## Line hot spot on a dielectric spreader with size-limited conductivity

A heated line lies on a dielectric film of thickness $d$, as in a stack with a beryllium oxide film below a wiring level. The film carries heat sideways and loses it downward through an area resistance $R$ (temperature difference times area per power) to a sink at fixed temperature. For a narrow line on a wide film, with in-plane conductivity $k=k_b/(1+M/d)$, the peak rise is

$$\theta_0=\frac{Q}{2d}\sqrt{\frac{R\,(d+M)}{k_b}} ,$$

where $Q$ is the power per length of line, $k_b$ the bulk conductivity and $M$ the length that measures the size effect. The rise goes as $d^{-1/2}$ for $d\gg M$ and as $d^{-1}$ for $d\ll M$.

### Premises and the sheet equation

The state is steady, the line is long, and all properties are independent of temperature. The line delivers its power uniformly over $|x|<a$, the film ends at $|x|=W$ with insulated edges, and the top face is insulated outside the line. Let $\theta(x)$ be the film's temperature rise above the sink, averaged over the thickness. The loss term needs the rise at the bottom face; the model sets it equal to $\theta$, a closure adopted for $d\ll L$, with $L$ defined below. Any further rise of the wire above the film is not part of $\theta$.

Energy balance on a strip of film gives

$$k d\,\theta''-\frac{\theta}{R}+q(x)=0,\qquad q=\frac{Q}{2a}\ \text{for}\ |x|<a,\quad q=0\ \text{elsewhere}.$$

The film enters through its sheet conductance $G=kd$ alone. The decay length is

$$L=\sqrt{GR}=d\sqrt{\frac{Rk_b}{d+M}} .$$

### Dimensional analysis

Take first $a\to0$ and $W\to\infty$. The peak rise then depends on $Q$, $R$ and $G$. Write $\theta_0=C\,Q^{\alpha}R^{\beta}G^{\gamma}$ with a pure number $C$. Matching the dimensions of power, length and temperature requires

$$\alpha-\beta+\gamma=0,\qquad -\alpha+2\beta=0,\qquad \beta-\gamma=1 .$$

The unique solution is $\alpha=1$, $\beta=\tfrac12$, $\gamma=-\tfrac12$, so $\theta_0=CQ\sqrt{R/G}$.

The constant follows from the solution $\theta=\theta_0e^{-|x|/L}$. Half the power flows to each side, so $G\theta_0/L=Q/2$, and

$$\theta_0=\frac{QL}{2G}=\frac{QR}{2L}=\frac Q2\sqrt{\frac{R}{kd}} .$$

Thus $C=\tfrac12$. Inserting $kd=k_bd^2/(d+M)$ gives the opening result.

With finite $a$ and $W$, two more dimensionless groups appear, $a/L$ and $W/L$. The general form is $\theta(0)=(QR/2L)\,F(a/L,\,W/L)$, and $F$ is found below.

### Thickness against the size length

Squaring the line result separates the two mechanisms:

$$\theta_0^2=\frac{Q^2R}{4k_b}\left(\frac1d+\frac{M}{d^2}\right)=\theta_{\rm thick}^2+\theta_{\rm thin}^2,$$

$$\theta_{\rm thick}=\frac Q2\sqrt{\frac{R}{k_bd}},\qquad \theta_{\rm thin}=\frac{Q}{2d}\sqrt{\frac{RM}{k_b}} .$$

The two asymptotes add in quadrature. Expanding the square root about each limit gives the leading corrections:

$$\theta_0=\theta_{\rm thick}\left(1+\frac{M}{2d}-\frac{M^2}{8d^2}+\dots\right),\qquad d\gg M,$$

$$\theta_0=\theta_{\rm thin}\left(1+\frac{d}{2M}-\frac{d^2}{8M^2}+\dots\right),\qquad d\ll M.$$

The asymptotes are equal at $d=M$, where the rise is $\sqrt2$ times either one. The change of slope is described by the local exponent

$$n=-\frac{d\ln\theta_0}{d\ln d}=\frac{d+2M}{2(d+M)} ,$$

which is $\tfrac34$ at $d=M$. Its distances from the limiting values are

$$n-\frac12=\frac{M}{2(d+M)},\qquad 1-n=\frac{d}{2(d+M)} .$$

Hence $n$ comes within $\delta$ of $\tfrac12$ at $d=M(1-2\delta)/(2\delta)$, and within $\delta$ of 1 at $d=2\delta M/(1-2\delta)$. For $\delta=\tfrac1{20}$ these thicknesses are $9M$ and $M/9$. The crossover is centred on $M$ and, by this measure, spans a factor of 81 in thickness.

### Bulk conductivity and size length together

At fixed $M$ the line result falls as $k_b^{-1/2}$. A different scaling follows if $k_b$ and $M$ have a common origin. Suppose the heat carriers share one heat capacity per volume $C_v$, one speed $v$ and one mean free path $\Lambda$, with

$$k=\frac{C_vv\Lambda}{3},\qquad \frac1\Lambda=\frac1{\Lambda_b}+\frac1{sd} ,$$

where $\Lambda_b$ is the bulk mean free path and the pure number $s$ describes boundary scattering. Then $k_b=C_vv\Lambda_b/3$ and $M=\Lambda_b/s$, which reproduces $k=k_b/(1+M/d)$. The ratio $k_b/M=C_vvs/3$ does not contain $\Lambda_b$, so

$$\theta_{\rm thin}=\frac{Q}{2d}\sqrt{\frac{3R}{C_vvs}} .$$

In this carrier model, lengthening the bulk mean free path lowers the rise of a thick film as $\Lambda_b^{-1/2}$. In a thin film it acts through the correction $d/(2M)=sd/(2\Lambda_b)$, and the limiting rise stays the same.

### Finite line and finite film

Inside the heated strip the even solution is $QR/(2a)-A\cosh(x/L)$. Outside it, the insulated edge requires $B\cosh[(W-|x|)/L]$. Continuity of $\theta$ and $\theta'$ at $|x|=a$ gives

$$A=\frac{QR}{2a}\,\frac{\sinh[(W-a)/L]}{\sinh(W/L)},\qquad B=\frac{QR}{2a}\,\frac{\sinh(a/L)}{\sinh(W/L)} .$$

The peak, at $x=0$, is therefore

$$\theta(0)=\frac{QR}{2a}\left[1-\frac{\sinh[(W-a)/L]}{\sinh(W/L)}\right]
=\frac{QR}{2a}\left[1-\cosh\frac aL+\coth\frac WL\,\sinh\frac aL\right].$$

Multiplying the last bracket by $L/a$ gives $F$. Three regimes follow.

**Narrow line, wide film** ($a\ll L\ll W$). Expanding in $a/L$ and using $\coth y=1+2e^{-2y}+\dots$ gives, to leading order in each small quantity,

$$\theta(0)=\frac{QR}{2L}\left[1-\frac{a}{2L}+2e^{-2W/L}+\dots\right].$$

The width correction is algebraic and lowers the peak. The edge correction is exponentially small in $W/L$ and raises it.

**Short decay length** ($L\ll a$ and $L\ll W-a$). The ratio of hyperbolic sines tends to $e^{-a/L}$, so

$$\theta(0)=\frac{QR}{2a}\left(1-e^{-a/L}+\dots\right).$$

Heat goes straight down beneath the line, and the film's conductivity drops out of the limit.

**Long decay length** ($L\gg W$). Expanding both hyperbolic sines to third order gives

$$\theta(0)=\frac{QR}{2W}\left[1+\frac{(2W-a)(W-a)}{6L^2}+\dots\right].$$

The film is then nearly isothermal and uses its whole area. The correction vanishes for $a=W$, where heating is uniform.

### Where the crossovers lie

The line asymptote $QR/(2L)$ meets $QR/(2a)$ at $L=a$ and $QR/(2W)$ at $L=W$. Let $\ell$ stand for $a$ or $W$. Solving $L=\ell$ for one parameter at a time gives

$$d_\ell=\frac{\ell^2+\sqrt{\ell^4+4Rk_bM\ell^2}}{2Rk_b},\qquad
R_\ell=\frac{\ell^2(d+M)}{k_bd^2},$$

$$k_{b,\ell}=\frac{\ell^2(d+M)}{Rd^2},\qquad
M_\ell=\frac{Rk_bd^2}{\ell^2}-d .$$

A crossover in $M$ exists if $M_\ell>0$. Since $L$ increases with $d$, both thickness scalings have a window when $d_a\ll M\ll d_W$. The regimes are then:

| Regime | Limiting peak rise | Powers of $R,\ k_b,\ d,\ M$ |
|---|---|---|
| $L\ll a$ | $QR/(2a)$ | $1,\ 0,\ 0,\ 0$ |
| $a\ll L\ll W$, $d\ll M$ | $(Q/2d)\sqrt{RM/k_b}$ | $\tfrac12,\ -\tfrac12,\ -1,\ \tfrac12$ |
| $a\ll L\ll W$, $d\gg M$ | $(Q/2)\sqrt{R/(k_bd)}$ | $\tfrac12,\ -\tfrac12,\ -\tfrac12,\ 0$ |
| $L\gg W$ | $QR/(2W)$ | $1,\ 0,\ 0,\ 0$ |

The powers treat $k_b$ and $M$ as independent. The rise is proportional to $Q$ in every row, because the sheet equation is linear. As $R$ grows at fixed $d$, the rise is first linear in $R$, then goes as $\sqrt R$, then is linear again with the smaller slope $Q/(2W)$. As $d\to0$, the $1/d$ growth ends at the finite value $QR/(2a)$.

### Numbers for a model film below a wiring level

The following values describe a model dielectric film, and the results belong to that model. The assumed parameters are $k_b=$ 200 W/(m K), $M=$ 200 nm and $R=$ 1 mm² K/W. The given conditions are $Q=$ 100 W/m, a line half-width $a=$ 250 nm and a film half-width $W=$ 30 µm.

In the table, "bulk" is $\theta_{\rm thick}$, which ignores the size effect; "line" is $\theta_0$; and "full" includes finite $a$ and $W$.

| $d$ (nm) | $L$ (µm) | $d/L$ | $n$ | bulk (K) | line (K) | full (K) |
|---|---|---|---|---|---|---|
| 50 | 1.41 | 0.0354 | 0.900 | 15.8 | 35.4 | 32.4 |
| 200 | 4.47 | 0.0447 | 0.750 | 7.91 | 11.2 | 10.9 |
| 1000 | 12.9 | 0.0775 | 0.583 | 3.54 | 3.87 | 3.91 |

In the first two rows the full value lies below the line value, because the finite line width lowers the peak. In the last row it lies above, because the film edge is close enough in units of $L$ for its correction to outweigh that of the width.

As the film thickens, the full peak rise leaves the plateau $QR/(2a)$, follows first $\theta_{\rm thin}$ and then the less steep $\theta_{\rm thick}$, and finally levels off towards $QR/(2W)$. The plot shows $\theta(0)$ and these four limiting forms against $d$ on logarithmic axes, with $k_b$, $M$, $R$, $Q$, $a$ and $W$ fixed at the values above. The thin and thick asymptotes cross at $d=M=$ 200 nm, where the full curve runs above both.

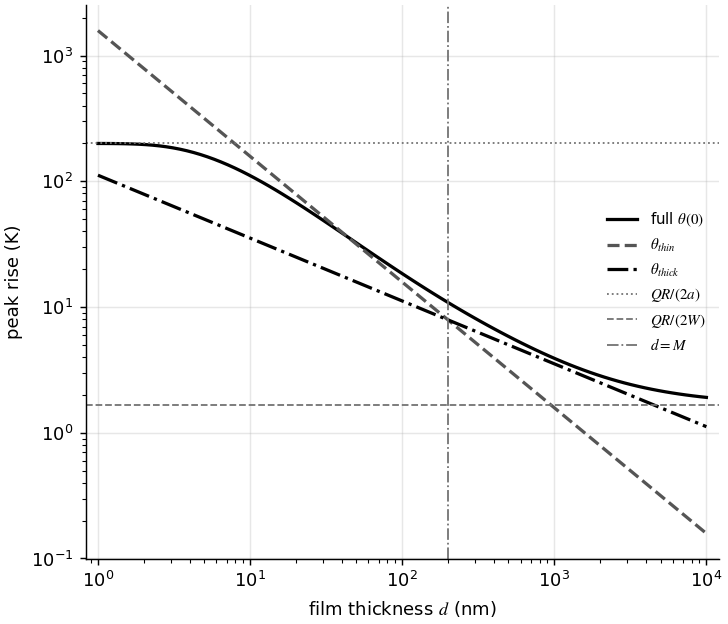

The thickness crossovers are $d_a=$ 8.06 nm, $M=$ 200 nm and $d_W=$ 4.69 µm, in the order required for both scaling windows. The bounding rises are $QR/(2a)=$ 200 K and $QR/(2W)=$ 1.67 K. At $d=$ 200 nm, the upper crossover in area resistance lies at $R_W=$ 45 mm² K/W.

The quadrature form also gives the thickness needed for a chosen peak rise $\theta_*$. With $S=Q^2R/(4k_b)$, the condition $\theta_*^2d^2-Sd-SM=0$ has the positive root

$$d_*=\frac{S+\sqrt{S^2+4SM\theta_*^2}}{2\theta_*^2} .$$

For $\theta_*=$ 10 K, the narrow-line, wide-film formula requires $d_*=$ 233 nm. Setting $M=0$ would give $S/\theta_*^2=$ 125 nm. At that smaller thickness the size-limited film has a rise of 16.1 K, which exceeds the chosen limit.